# One-vacancy kinetic Monte Carlo: from simulated to physical time

**Setting.** Model of γ′ formation in Ni-Al-Cr at 873 K: rigid fcc lattice, periodic box, one vacancy.

**Conventions**
- Concentrations are per site. A pure-matrix site has only Ni within interaction range.
- Jump $i\to j$ has rate $w_{ij}=\nu\,e^{-[E_{KRA}+(E_j-E_i)/2]/k_BT}$, with $\nu$ and $E_{KRA}$ equal for both directions.
- Each step advances $t_{MC}$ by the mean residence time $1/\sum_j w_{ij}$.
- $C_V^{MC}=f_m/N_m$: time fraction $f_m$ spent in pure-matrix sites, divided by their number $N_m$.
- $C_V^{eq}=e^{-G_f/k_BT}$: equilibrium occupation of a pure-matrix site, for dilute vacancies with formation free energy $G_f$.

**Assumed model parameters**
- $G_f=$ 1.6 eV, $f_m=$ 0.08, $N_m=$ 10000
- run length $t_{MC}=$ 10 s, with $f_m/N_m$ constant over the run

These give $C_V^{MC}=$ 8.00 × 10⁻⁶ and $C_V^{eq}=$ 5.80 × 10⁻¹⁰.

## Wrong attempt

1. Atoms move by exchange with a vacancy, so exchange rates are proportional to vacancy concentration.
2. Times therefore scale as the concentrations do:

$$\frac{dt_{phys}}{dt_{MC}}=\frac{C_V^{eq}}{C_V^{MC}}\qquad\text{(wrong)}$$

3. The run represents 7.25 × 10⁻⁴ s (wrong).

## Symptom

- Here $C_V^{eq}<C_V^{MC}$: the crystal has fewer vacancies per site than the box, yet supposedly evolves faster.
- Box-size test: join two statistically identical boxes and keep one vacancy. $f_m$ stays, $N_m$ doubles, $C_V^{MC}$ halves. The same number of exchanges per site now takes $2t_{MC}$. The wrong formula then makes the physical time four times as long, for the same evolution.

## Faulty line

Line 2. Line 1 concerns rates. The time for a fixed number of exchanges is inversely proportional to the rate, so the ratio is upside down.

## Mended derivation

**Detailed balance.** The two barriers of a jump pair differ by $E_j-E_i$, so

$$e^{-E_i/k_BT}w_{ij}=e^{-E_j/k_BT}w_{ji}.$$

Boltzmann occupation is therefore stationary.

**Local vacancy equilibrium (premise).** Take a time window in which the vacancy equilibrates while the microstructure barely changes. Let $g_i$ be the vacancy's energy at site $i$ relative to a pure-matrix site. Occupations in the box ($p_i$) and in the crystal ($c_i$) are

$$p_i=C_V^{MC}e^{-g_i/k_BT},\qquad c_i=C_V^{eq}e^{-g_i/k_BT}.$$

The ratio $p_i/c_i$ is the same at every site, including those in γ′ and at interfaces.

**Equal exchange counts.** Box and crystal undergo the same evolution when each jump occurs equally often on average:

$$p_i w_{ij}\,dt_{MC}=c_i w_{ij}\,dt_{phys}.$$

The rate $w_{ij}$ and the Boltzmann factor cancel:

$$\boxed{dt_{phys}=dt_{MC}\,\frac{C_V^{MC}}{C_V^{eq}}}$$

**Box-size test.** Doubling the box doubles $t_{MC}$ and halves $C_V^{MC}$; the physical time is unchanged.

## Size of the error

| | factor on $t_{MC}$ | physical time (s) |
|---|---|---|
| wrong | 7.25 × 10⁻⁵ | 7.25 × 10⁻⁴ |
| mended | 1.38 × 10⁴ | 1.38 × 10⁵ |

The inverted ratio makes the time too short by the square of the correct factor:

$$\frac{t_{mended}}{t_{wrong}}=\left(\frac{C_V^{MC}}{C_V^{eq}}\right)^2,$$

which is 1.90 × 10⁸ in this model.

How does the physical time of the run depend on the vacancy formation free energy? The plot shows both formulas against $G_f$, with $T=$ 873 K, $t_{MC}=$ 10 s and $C_V^{MC}=$ 8.00 × 10⁻⁶ held fixed. The mended time rises exponentially with $G_f$ while the wrong one falls as its mirror image about $t_{MC}$, and the two agree only where $C_V^{eq}=C_V^{MC}$, at $G_f=$ 0.883 eV.

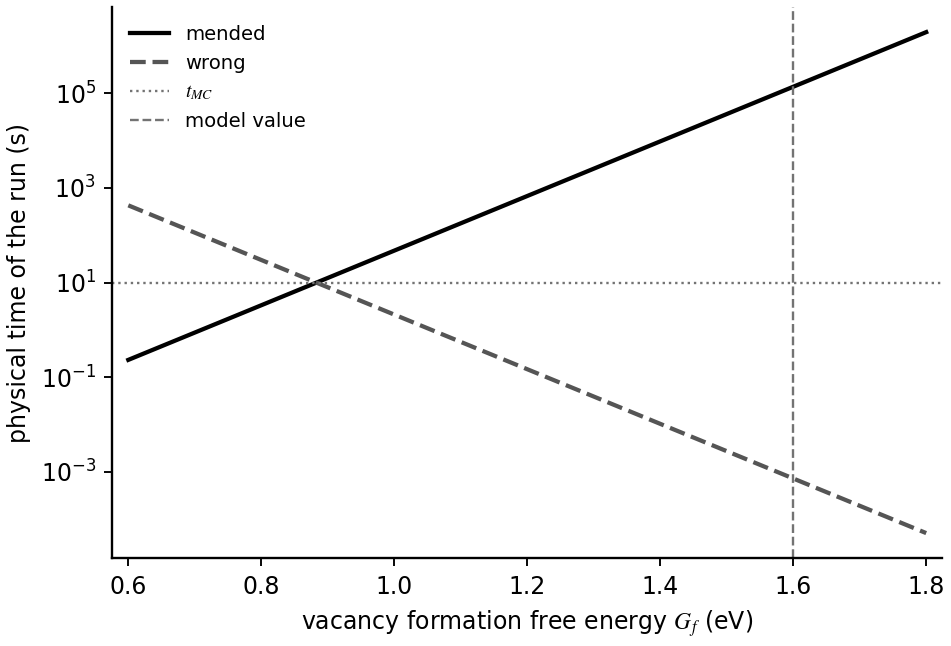

